# What shifts the fastest-growing wavelength in an unmixing gate oxide?

**The question.** An amorphous gate oxide is a uniform mixture of two oxides A and B. During an anneal at 1000 K it lies inside its spinodal, so small composition waves of sufficiently long wavelength grow. One quantity is then changed while the others are held:

1. the atomic mobility is doubled;
2. the gradient-energy coefficient is doubled;
3. the misfit between A-rich and B-rich regions is raised;
4. the mean composition is moved away from the middle;
5. the anneal temperature is raised.

For each change, does the fastest-growing wavelength become longer or shorter, does its growth speed up or slow down, and by how much?

## The model

The oxide is a model system, treated as an unbounded, elastically isotropic solid. Let $c$ be the mole fraction of B, $c_0$ its mean, and $u=c-c_0$ a small deviation. The free energy per volume of a uniform mixture is that of a regular solution,

$$f(c)=Nk_BT\,[c\ln c+(1-c)\ln(1-c)]+N\Omega\,c(1-c),$$

where $N$ is the number of mixing units per volume and $\Omega>0$ favours unmixing. Its second derivative at the mean composition is

$$f''=N\left[\frac{k_BT}{c_0(1-c_0)}-2\Omega\right].$$

The mobility is

$$M=\frac{D\,c_0(1-c_0)}{Nk_BT},\qquad D=D_0\,e^{-Q/k_BT}.$$

With $\Omega=0$ this choice gives $Mf''=D$, so $D$ is the diffusion coefficient of the ideal mixture.

| Quantity | Value | Status |
|---|---|---|
| temperature $T$ | 1000 K | given |
| mean composition $c_0$ | 0.4 | given |
| density of mixing units $N$ | 2.5 × 10²⁸ m⁻³ | assumed |
| interaction energy $\Omega$ | 0.25 eV | assumed |
| misfit $\eta$, linear strain per unit of $c$ | 0.02 | assumed |
| elastic modulus $Y=E/(1-\nu)$ | 200 GPa | assumed |
| gradient coefficient $\kappa$ | 10⁻¹⁰ J/m | assumed |
| diffusion prefactor $D_0$ | 10⁻⁵ cm²/s | assumed |
| activation energy $Q$ | 2 eV | assumed |

Here $E$ is Young's modulus and $\nu$ Poisson's ratio. The quantities $\Omega$, $\eta$, $Y$, $\kappa$, $N$, $D_0$ and $Q$ do not depend on temperature or composition in this model. All results below are results of the model.

## From free energy to amplification factor

**Elastic energy.** Take a composition wave that varies along $x$. Neighbouring layers stay coherent, so the total strain across $x$ is the same in all layers, and it is zero relative to the uniform mixture. The material wants the strain $\eta u$, hence the elastic strain in both lateral directions is $-\eta u$. The normal direction is free of stress, which sets the elastic strain there to $2\nu\eta u/(1-\nu)$. Hooke's law then gives the energy density $\eta^2Yu^2$.

**Total energy.** Per unit of cross-section,

$$\mathcal F=\int\left[f(c_0+u)+\eta^2Yu^2+\kappa\left(\frac{\partial u}{\partial x}\right)^2\right]dx .$$

The gradient term is written without a factor $1/2$.

**Diffusion.** The variation of $\mathcal F$ gives the exchange potential per volume,

$$\mu=f'(c_0+u)+2\eta^2Yu-2\kappa\frac{\partial^2u}{\partial x^2}.$$

The flux is $-M\,\partial\mu/\partial x$, and composition is conserved. The gradient of $\mu$ is already of first order in $u$, so to first order $M$ takes its value at $c_0$:

$$\frac{\partial u}{\partial t}=M(f''+2\eta^2Y)\frac{\partial^2u}{\partial x^2}-2M\kappa\frac{\partial^4u}{\partial x^4}.$$

**Amplification factor.** Insert $u=A\,e^{Rt}\cos bx$, where the wavenumber $b$ belongs to the wavelength $\lambda=2\pi/b$. Two $x$-derivatives give $-b^2$ and four give $b^4$, so

$$R(b)=-Mb^2\left(f''+2\eta^2Y+2\kappa b^2\right).$$

It helps to name the strength of the instability,

$$G=-(f''+2\eta^2Y),\qquad R(b)=Mb^2\,(G-2\kappa b^2).$$

If $G\le0$, every wave decays. If $G>0$, waves grow for $b<b_c$ with

$$b_c^2=\frac{G}{2\kappa},\qquad R(b)=2M\kappa\,b^2(b_c^2-b^2).$$

The product $b^2(b_c^2-b^2)$ has two factors with a fixed sum, so it is largest when they are equal. This gives $b_m=b_c/\sqrt2$ and

$$\boxed{\;\lambda_m=\frac{2\pi\sqrt2}{b_c}=4\pi\sqrt{\frac{\kappa}{G}},\qquad R_m=\frac{M\kappa b_c^4}{2}=\frac{MG^2}{8\kappa}\;}$$

**Starting point.** For the values in the table, $G$ = 4.05 × 10⁸ J/m³. The critical wavelength $2\pi/b_c$ is 4.42 nm and the fastest-growing one is $\lambda_m$ = 6.25 nm. Its amplification factor is $R_m$ = 0.0118 s⁻¹, so its amplitude grows by a factor $e$ in 84.4 s.

## First by reasoning: the signs

The energy of a wave explains most of the answers. Averaged over one period, a wave of amplitude $A$ changes the energy density by

$$\frac{A^2}{4}\left(-G+2\kappa b^2\right).$$

The first term is the gain from unmixing, reduced by the elastic cost. The second is the price of gradients, which is higher for short waves. The mobility is absent: it sets how fast a wave moves down in energy, not whether it does.

**Mobility up.** Every $R(b)$ is multiplied by the same factor. The position of the maximum stays, and the growth is faster.

**Gradient coefficient up.** Short waves become more expensive, so the fastest wave moves to a longer wavelength. Atoms then have farther to travel and the growth is slower.

**Misfit up.** The elastic cost $2\eta^2Y$ does not depend on $b$. It lowers $G$ for all waves alike. With a smaller gain, less gradient energy can be paid for: the wavelength becomes longer and the growth slower. A large enough misfit makes $G$ negative, and then no small wave grows.

**Composition away from the middle.** The product $c_0(1-c_0)$ falls, so the mixing entropy contributes a larger positive term to $f''$. Again $G$ falls, with a longer wavelength and slower growth. The mobility contains the same product and falls as well, which slows the growth further.

**Temperature up.** The entropy term in $f''$ grows with $T$, so $G$ falls and the wavelength becomes longer. The rate has two opposing influences: $M$ rises while $G^2$ falls. At the temperature where $G$ reaches zero, $M$ is finite and $R_m$ vanishes. At low temperature the factor $e^{-Q/k_BT}$ suppresses $R_m$. The rate therefore has a maximum in between, and the sign of the response depends on the side from which one starts.

## Then by calculation: the sizes

When quantities change from unprimed to primed values, the boxed result gives

$$\frac{\lambda_m'}{\lambda_m}=\sqrt{\frac{\kappa'}{\kappa}\,\frac{G}{G'}},\qquad
\frac{R_m'}{R_m}=\frac{M'}{M}\left(\frac{G'}{G}\right)^2\frac{\kappa}{\kappa'} .$$

### 1. Mobility doubled

$\lambda_m$ keeps its value and $R_m$ doubles to 0.0237 s⁻¹.

### 2. Gradient coefficient doubled

The wavelength grows by $\sqrt2$ to 8.84 nm, and $R_m$ is halved to 0.00592 s⁻¹.

The response of a single wave depends on its wavelength. The new critical wavenumber obeys $b_c'^2=b_c^2/2=b_m^2$. The wave that used to grow fastest now has $R=0$: it neither grows nor decays. A wave of 20 nm, by contrast, loses 5.13 percent of its amplification factor, because its gradients are gentle.

### 3. Misfit raised

Raise $\eta$ from 0.02 to 0.03. The elastic term scales as $\eta^2$, and $G$ falls to 0.506 of its former value. The wavelength becomes 8.79 nm and $R_m$ becomes 0.00303 s⁻¹.

The growth of small waves stops at $G=0$, which means

$$\eta_c=\sqrt{\frac{-f''}{2Y}},$$

here 0.0376. Doubling the original misfit to 0.04 exceeds this value. All waves then decay, and the wave that was once the fastest has $R$ = −0.0163 s⁻¹.

### 4. Composition moved

Move $c_0$ from 0.4 to 0.3. The mobility changes by the factor 0.875 and $G$ by the factor 0.492. The wavelength rises to 8.91 nm and $R_m$ drops to 0.00251 s⁻¹. The square of the $G$ ratio, 0.242, contributes more to this drop than the mobility does.

### 5. Temperature raised

Setting $G=0$ defines the coherent spinodal temperature,

$$k_BT_s=c_0(1-c_0)\left(2\Omega-\frac{2\eta^2Y}{N}\right),$$

which is 1281 K here. In terms of $T_s$,

$$G=\frac{Nk_B(T_s-T)}{c_0(1-c_0)},\qquad
R_m=\frac{D\,Nk_B\,(T_s-T)^2}{8\kappa\,c_0(1-c_0)\,T}.$$

**A moderate rise to 1100 K.** The mobility grows by a factor 7.50, while $G^2$ shrinks to 0.415 of its value. The mobility wins: $R_m$ increases by a factor 3.11. The wavelength becomes 7.78 nm.

**A larger rise to 1260 K.** The mobility is now up by a factor 95.4, but $G^2$ is down to 0.00573 of its value. The rate is 0.546 times the original one, so the fastest wave grows more slowly than the fastest wave at 1000 K. The wavelength is 22.7 nm.

**Where the sign changes.** Write $\theta=T/T_s$ and $q=Q/(k_BT_s)$. Then

$$\frac{d\ln R_m}{d\theta}=\frac{q}{\theta^2}-\frac1\theta-\frac{2}{1-\theta}
=\frac{q-(1+q)\theta-\theta^2}{\theta^2(1-\theta)} .$$

For $0<\theta<1$ the denominator is positive. The numerator falls steadily from $q$ at $\theta=0$ to $-2$ at $\theta=1$, so it has one zero in this interval:

$$\theta^*=\frac{-(1+q)+\sqrt{(1+q)^2+4q}}{2}.$$

The model gives $T^*=\theta^*T_s$ = 1159 K. Below $T^*$ heating speeds up the fastest wave; above it heating slows that wave down.

The anneal temperature $T$ is varied in the plot of $R_m$, with $c_0$ = 0.4, $\eta$ = 0.02 and the other inputs held at their values in the first table. The rate climbs to its maximum at $T^*$ and then falls steeply towards zero near $T_s$. On the way down it crosses the horizontal line, which marks the starting value at 1000 K.

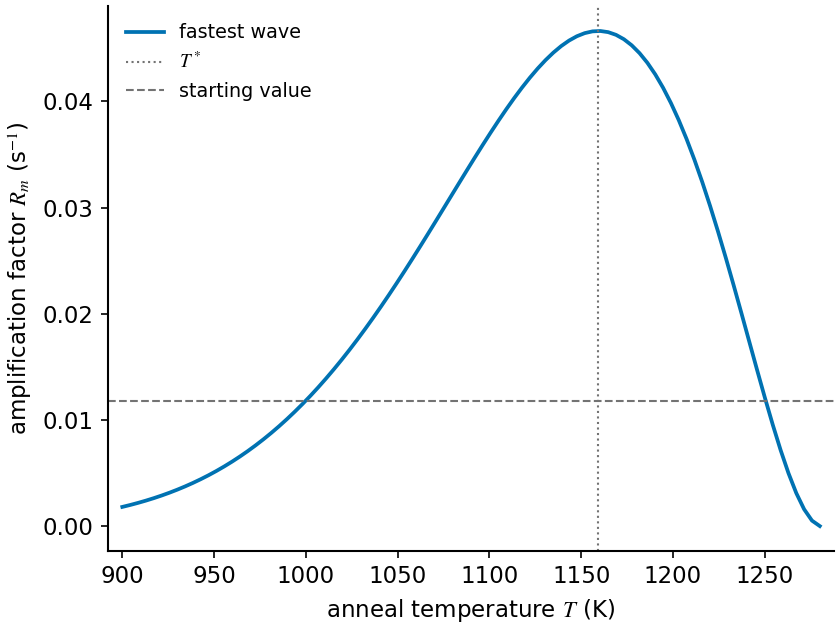

## All changes on one straight line

Dividing the amplification factor by $b^2$ gives

$$\frac{R}{b^2}=MG-2M\kappa\,b^2 ,$$

a straight line in $b^2$. Its intercept is $MG$, the magnitude of its slope is $2M\kappa$, and it crosses zero at $b_c^2$. The original line has the intercept 0.0234 nm²/s. The table lists each changed value divided by the original one.

| Change | $\lambda_m$ | $R_m$ | Intercept | Slope |
|---|---|---|---|---|
| $M$ doubled | 1 | 2 | 2 | 2 |
| $\kappa$ doubled | $\sqrt2$ | 1/2 | 1 | 2 |
| $\eta$ to 0.03 | 1.41 | 0.256 | 0.506 | 1 |
| $c_0$ to 0.3 | 1.43 | 0.212 | 0.431 | 0.875 |
| $T$ to 1100 K | 1.25 | 3.11 | 4.83 | 7.50 |
| $T$ to 1260 K | 3.63 | 0.546 | 7.22 | 95.4 |

The first three rows have distinct signatures. A change of mobility turns the line about its zero crossing. A change of $\kappa$ turns it about its intercept. A change of misfit shifts it parallel to itself.

## Try it backwards

**Problem.** A second film of the model oxide is annealed at the same temperature and has the same mean composition. Made-up readings give a fastest wavelength 1.25 times the original and an amplification factor 0.41 times the original. One of $M$, $\kappa$ and $\eta$ has changed. Which one, and to what value?

**Solution.** The boxed result with $b_m=2\pi/\lambda_m$ separates intercept and slope:

$$R_m\lambda_m^2=2\pi^2MG,\qquad R_m\lambda_m^4=32\pi^4M\kappa .$$

The readings give the ratio 1.00 for $M\kappa$, which equals 1 to within one percent, and the ratio $r$ = 0.641 for $MG$. A change of $M$ alone would have left the wavelength as it was. A change of $\kappa$ alone would have left $MG$ as it was. The line has shifted parallel to itself, so the misfit has changed.

With $M$ constant, $G'=rG$. Since $f''$ is also constant, $2Y(\eta'^2-\eta^2)=(1-r)G$, and therefore

$$\eta'=\sqrt{\eta^2+\frac{(1-r)\,G}{2Y}} .$$

The new misfit is 0.0276, compared with 0.02 in the first film.